# Split-off states of an adsorbate on a semi-infinite chain

## Model and conventions

- Substrate sites $n=1,2,3,\dots$ carry one orbital each. Site 1 is the surface. The site energy is the zero of energy.
- Neighbouring sites are coupled by the matrix element $-b$, with $b>0$.
- The adsorbate is site 0. Its level is $\varepsilon_a$, and its matrix element with site 1 is $-V$, with $V>0$.
- All orbitals are orthonormal. The Hamiltonian acts on one electron.
- An extended chain state of wave number $k$ has energy $-2b\cos k$, so the band runs from $-2b$ to $2b$.
- A localised state is an eigenstate with $\sum_n |c_n|^2<\infty$, where $c_n$ is the amplitude on site $n$.

The Schrödinger equation, site by site:

$$(E-\varepsilon_a)c_0=-Vc_1,\qquad Ec_1=-Vc_0-bc_2,\qquad Ec_n=-b(c_{n-1}+c_{n+1})\quad(n\ge 2).$$

The bond between adsorbate and surface contributes $-2Vc_0c_1$ to the energy of a state with real amplitudes. The state is called bonding if $c_0c_1>0$ and antibonding if $c_0c_1<0$.

Dimensionless quantities: $e=\varepsilon_a/b$ and $v=V/b$.

## Result

- A bonding state lies below the band if and only if $V^2>b(2b+\varepsilon_a)$.
- An antibonding state lies above the band if and only if $V^2>b(2b-\varepsilon_a)$.
- There is at most one localised state on each side.
- For $\varepsilon_a=0$ both conditions read $V>\sqrt2\,b$, so the two states appear together.

If a right-hand side is negative or zero, the corresponding state exists for every $V>0$.

The adsorbate level $e=\varepsilon_a/b$ runs across the band in the figure, and the two curves give the coupling $v=V/b$ above which the bonding and the antibonding state exist. Below both curves there is no localised state, between them there is one, and above both there are two. The curves cross at the band centre, where the two states appear together.

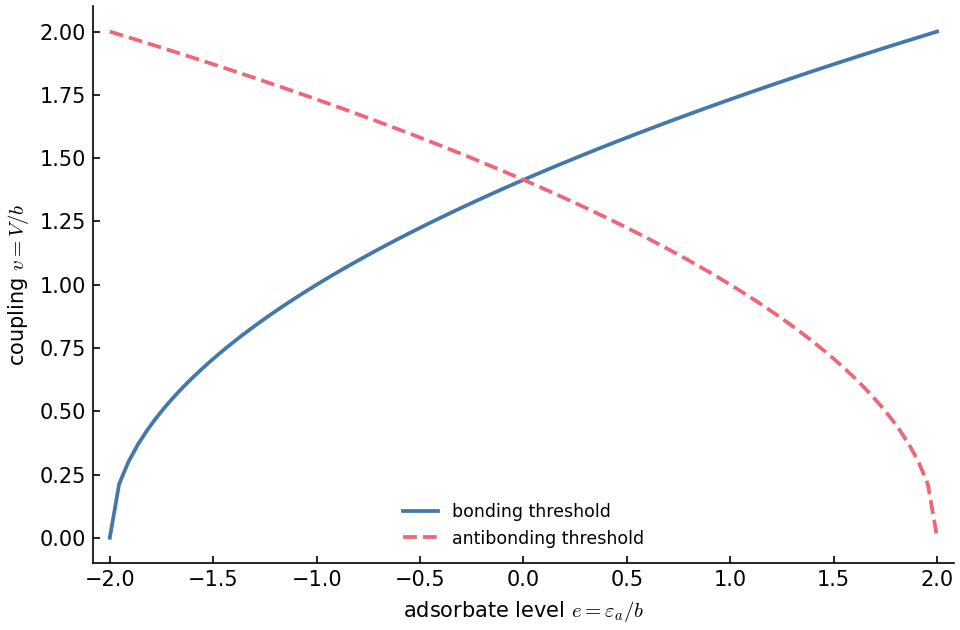

## Derivation 1: matching decaying amplitudes

**Step 1. Solutions inside the chain.** Insert $c_n\propto\lambda^{n}$ into the equation for $n\ge2$:

$$E=-b\left(\lambda+\frac1\lambda\right).$$

The two roots $\lambda$ are reciprocal to each other.

- For $|E|<2b$ they are $e^{\pm ik}$ with $0<k<\pi$. A combination $Ae^{ikn}+Be^{-ikn}$ has mean square modulus $|A|^2+|B|^2$ along the chain, so it is not square summable unless it vanishes.
- For $|E|=2b$ the solutions are $(\pm1)^n(A+Bn)$, and again none but zero is square summable.
- For $|E|>2b$ both roots are real. One has $|\lambda|<1$, the other grows.

If all chain amplitudes vanish, the equation at site 1 gives $c_0=0$. A localised state therefore has $|E|>2b$ and

$$c_n=c_1\lambda^{n-1},\qquad |\lambda|<1.$$

Below the band $0<\lambda<1$. Above the band $-1<\lambda<0$.

**Step 2. Surface site.** With $c_2=\lambda c_1$ the equation at site 1 is $(E+b\lambda)c_1=-Vc_0$. Since $E+b\lambda=-b/\lambda$,

$$c_1=\frac{V\lambda}{b}\,c_0.$$

The sign of $c_0c_1$ is the sign of $\lambda$. A localised state below the band is bonding, and one above is antibonding.

**Step 3. Adsorbate site.** Here $c_0\ne0$, because $c_0=0$ would make every amplitude zero. Substitution gives

$$-b\left(\lambda+\frac1\lambda\right)-\varepsilon_a+\frac{V^2\lambda}{b}=0.$$

Put $x=1/\lambda$ and multiply by $-x/b$:

$$p(x)=x^2+ex+1-v^2=0.$$

Localised states correspond one to one to real roots with $|x|>1$.

**Step 4. Roots with $x>1$.** The parabola opens upwards, and $p(1)=2+e-v^2$.

- If $p(1)<0$, the number 1 lies strictly between the two roots. One root exceeds 1.
- If $p(1)\ge0$ and one root exceeded 1, then the other would be at least 1, since $p(1)$ is the product $(1-x_1)(1-x_2)$. The product of the roots would exceed 1. But that product is $1-v^2<1$, a contradiction. No root exceeds 1.

Hence a state lies below the band if and only if $v^2>2+e$, which is $V^2>b(2b+\varepsilon_a)$.

**Step 5. Roots with $x<-1$.** Replace $x$ by $-x$ and $e$ by $-e$. The polynomial keeps its form, and Step 4 gives $v^2>2-e$, which is $V^2>b(2b-\varepsilon_a)$. This completes the derivation.

**Energies and adsorbate weight.** The roots are

$$x_\pm=\frac{-e\pm\sqrt{e^2+4v^2-4}}{2},\qquad E_\pm=-b\left(x_\pm+\frac1{x_\pm}\right).$$

The upper sign belongs to the bonding state and the lower sign to the antibonding state, each subject to its threshold. Normalisation uses a geometric series:

$$1=c_0^2\left[1+v^2\lambda^2\sum_{m=0}^{\infty}\lambda^{2m}\right]=c_0^2\left[1+\frac{v^2}{x^2-1}\right],$$

$$Z=c_0^2=\frac{x^2-1}{x^2-1+v^2}.$$

As $|x|\to1$ at a threshold with $v>0$, the adsorbate weight $Z$ goes to zero. The state emerges from the band as a substrate state.

## Derivation 2: spectrum of the bare surface and a monotonic function

This route starts from the bare chain, without an exponential ansatz.

**Step 1. Diagonalise the bare chain.** Map the chain amplitudes to a function on $0<k<\pi$:

$$\psi(k)=\sqrt{\frac2\pi}\sum_{n\ge1}c_n\sin nk.$$

The functions $\sqrt{2/\pi}\,\sin nk$ form a complete orthonormal set on this interval, so the map preserves norms and is invertible. From

$$\sin(n+1)k+\sin(n-1)k=2\cos k\,\sin nk$$

the bare chain acts as multiplication by $-2b\cos k$. The term $n=1$ needs no correction, because $\sin 0=0$. The surface orbital maps to $\sqrt{2/\pi}\,\sin k$.

**Step 2. Eliminate the chain.** The coupled equations are

$$(E+2b\cos k)\,\psi(k)=-Vc_0\sqrt{\frac2\pi}\sin k,$$

$$(E-\varepsilon_a)c_0=-V\sqrt{\frac2\pi}\int_0^\pi\sin k\,\psi(k)\,dk.$$

Let $|E|>2b$. The factor $E+2b\cos k$ is then bounded away from zero, and $\psi$ follows by division. It is square integrable. If $c_0=0$, then $\psi=0$. So $c_0\neq0$, and the eigenvalue condition is

$$F(E)=E-\varepsilon_a-V^2g(E)=0,\qquad g(E)=\frac2\pi\int_0^\pi\frac{\sin^2k}{E+2b\cos k}\,dk.$$

Conversely, each zero of $F$ outside the band gives a normalisable state.

**Step 3. Monotonicity.** Differentiate under the integral:

$$F'(E)=1+V^2\,\frac2\pi\int_0^\pi\frac{\sin^2k}{(E+2b\cos k)^2}\,dk>1.$$

On each side of the band $F$ increases strictly and has at most one zero.

**Step 4. Edge values.** Let $E$ fall to $2b$ from above. The integrand of $g$ increases pointwise, so monotone convergence permits the limit inside the integral:

$$g(2b^+)=\frac1{\pi b}\int_0^\pi\frac{\sin^2k}{1+\cos k}\,dk=\frac1{\pi b}\int_0^\pi(1-\cos k)\,dk=\frac1b.$$

The substitution $k\to\pi-k$ shows $g(-E)=-g(E)$, hence $g(-2b^-)=-1/b$. Therefore

$$F(2b^+)=2b-\varepsilon_a-\frac{V^2}{b},\qquad F(-2b^-)=-2b-\varepsilon_a+\frac{V^2}{b}.$$

**Step 5. Count the zeros.** As $|E|\to\infty$, $g\to0$, so $F\to+\infty$ for $E\to+\infty$ and $F\to-\infty$ for $E\to-\infty$.

- Above the band $F$ rises from $F(2b^+)$ to $+\infty$. A zero exists if and only if $F(2b^+)<0$, which is $V^2>b(2b-\varepsilon_a)$.
- Below the band $F$ rises from $-\infty$ to $F(-2b^-)$. A zero exists if and only if $F(-2b^-)>0$, which is $V^2>b(2b+\varepsilon_a)$.

**Step 6. Character.** From Step 2, $-Vc_1=(E-\varepsilon_a)c_0=V^2g(E)c_0$, so $c_1=-Vg(E)c_0$. Below the band $g<0$ and the state is bonding. Above it $g>0$ and the state is antibonding. This completes the second derivation.

The normalisation $c_0^2+\int_0^\pi\psi^2\,dk=1$ gives the weight in another form, $Z=1/F'(E)$, at the zero of $F$.

## What each route assumes

**Both routes** assume orthonormal orbitals, one electron, a semi-infinite substrate and an adsorbate coupled to site 1 alone.

**Derivation 1** assumes in addition:

- constant site energy and constant hopping, so that the amplitudes obey a recursion with constant coefficients;
- coupling between nearest neighbours, so that the recursion has two independent solutions and one decaying solution outside the band.

It does not use completeness of the band states. It yields the wave function directly.

**Derivation 2** assumes in addition:

- a known spectral density of the surface orbital on the bare substrate;
- a finite edge value of $g$, if the threshold coupling is to be positive for a level inside the band.

With $\varepsilon=-2b\cos k$ the density for the chain is

$$w(\varepsilon)=\frac{\sqrt{4b^2-\varepsilon^2}}{2\pi b^2},\qquad g(E)=\int_{-2b}^{2b}\frac{w(\varepsilon)}{E-\varepsilon}\,d\varepsilon.$$

Steps 3 to 5 use nothing else about the chain. For another substrate whose spectrum has the upper edge $E_+$, the same argument gives a state above the band if and only if

$$V^2\int\frac{w(\varepsilon)}{E_+-\varepsilon}\,d\varepsilon>E_+-\varepsilon_a.$$

If this integral diverges, a state splits off for every $V>0$.

## Consequences

**Map of the cases.** Combine the two inequalities:

| Condition | Localised states |
|---|---|
| $V^2\le b(2b-\lvert\varepsilon_a\rvert)$ | none |
| $b(2b-\lvert\varepsilon_a\rvert)<V^2\le b(2b+\lvert\varepsilon_a\rvert)$ | one, on the side of the band centre where $\varepsilon_a$ lies |
| $V^2>b(2b+\lvert\varepsilon_a\rvert)$ | two |

**Symmetric case.** For $\varepsilon_a=0$ and $V>\sqrt2\,b$, $x_\pm=\pm\sqrt{v^2-1}$ and

$$E_\pm=\mp\frac{V^2}{\sqrt{V^2-b^2}}.$$

At $V=\sqrt2\,b$ these expressions reach the band edges $\mp2b$.

**Emergence from the edge.** Take $e>-2$ and $v^2=2+e+\delta$ with $\delta>0$. With $x_+=1+s$ the polynomial gives $s^2+(2+e)s=\delta$. The distance below the band is

$$-2b-E_+=b\,\frac{(x_+-1)^2}{x_+}=\frac{b\,s^2}{1+s}.$$

To leading order in $\delta$, $s=\delta/(2+e)$, so the distance is $b\,\delta^2/(2+e)^2$. It starts quadratically in the excess of $V^2$ over its threshold.

## Numbers: an O level on a model Ni d band

The chain stands for the d band of Ni, and one level stands for adsorbed O. The hopping is assumed to be $b=$ 0.8 eV, so the model band extends from −1.60 eV to 1.60 eV. The level is assumed at $\varepsilon_a=$ −1.0 eV relative to the band centre. The results belong to this model.

Thresholds:

- bonding state: $V>\sqrt{b(2b+\varepsilon_a)}=$ 0.693 eV;
- antibonding state: $V>\sqrt{b(2b-\varepsilon_a)}=$ 1.44 eV.

Three assumed couplings cover the three cases:

| $V$ (eV) | $E_+$, bonding (eV) | $Z$, bonding | $E_-$, antibonding (eV) | $Z$, antibonding |
|---|---|---|---|---|
| 0.5 | none | – | none | – |
| 1.0 | −1.78 | 0.500 | none | – |
| 2.0 | −2.67 | 0.561 | 1.86 | 0.248 |

The adsorbate orbital has total weight 1 over all eigenstates. At the largest coupling the band states therefore carry the remainder, 0.190.

## Problems

**1.** Keep $b$ and the middle coupling of the table, and move $\varepsilon_a$. For which levels is there no localised state?

*Solution.* Both inequalities must fail. This requires $|\varepsilon_a|\le2b-V^2/b$, which is an interval of half-width 0.350 eV about the band centre. It exists because $V<\sqrt2\,b$ here.

**2.** Replace the surface density by the constant $w=1/(4b)$ on $-2b<\varepsilon<2b$, with $\varepsilon_a=0$. Find the threshold for the antibonding state and its distance $\eta=E-2b$ from the band for $V\to0$.

*Solution.* Integration gives

$$g(E)=\frac1{4b}\ln\frac{E+2b}{E-2b}.$$

It diverges at the upper edge, so $F\to-\infty$ there and a state exists for every $V>0$. The condition $F=0$ becomes

$$\eta=(4b+\eta)\exp\left[-\frac{4b(2b+\eta)}{V^2}\right].$$

As $V\to0$, both $\eta$ and $\eta/V^2$ vanish, so the leading form is

$$\eta\simeq4b\,\exp\left(-\frac{8b^2}{V^2}\right).$$

The chain density vanishes at its edges and keeps $g$ finite there. The constant density does not, and the threshold disappears.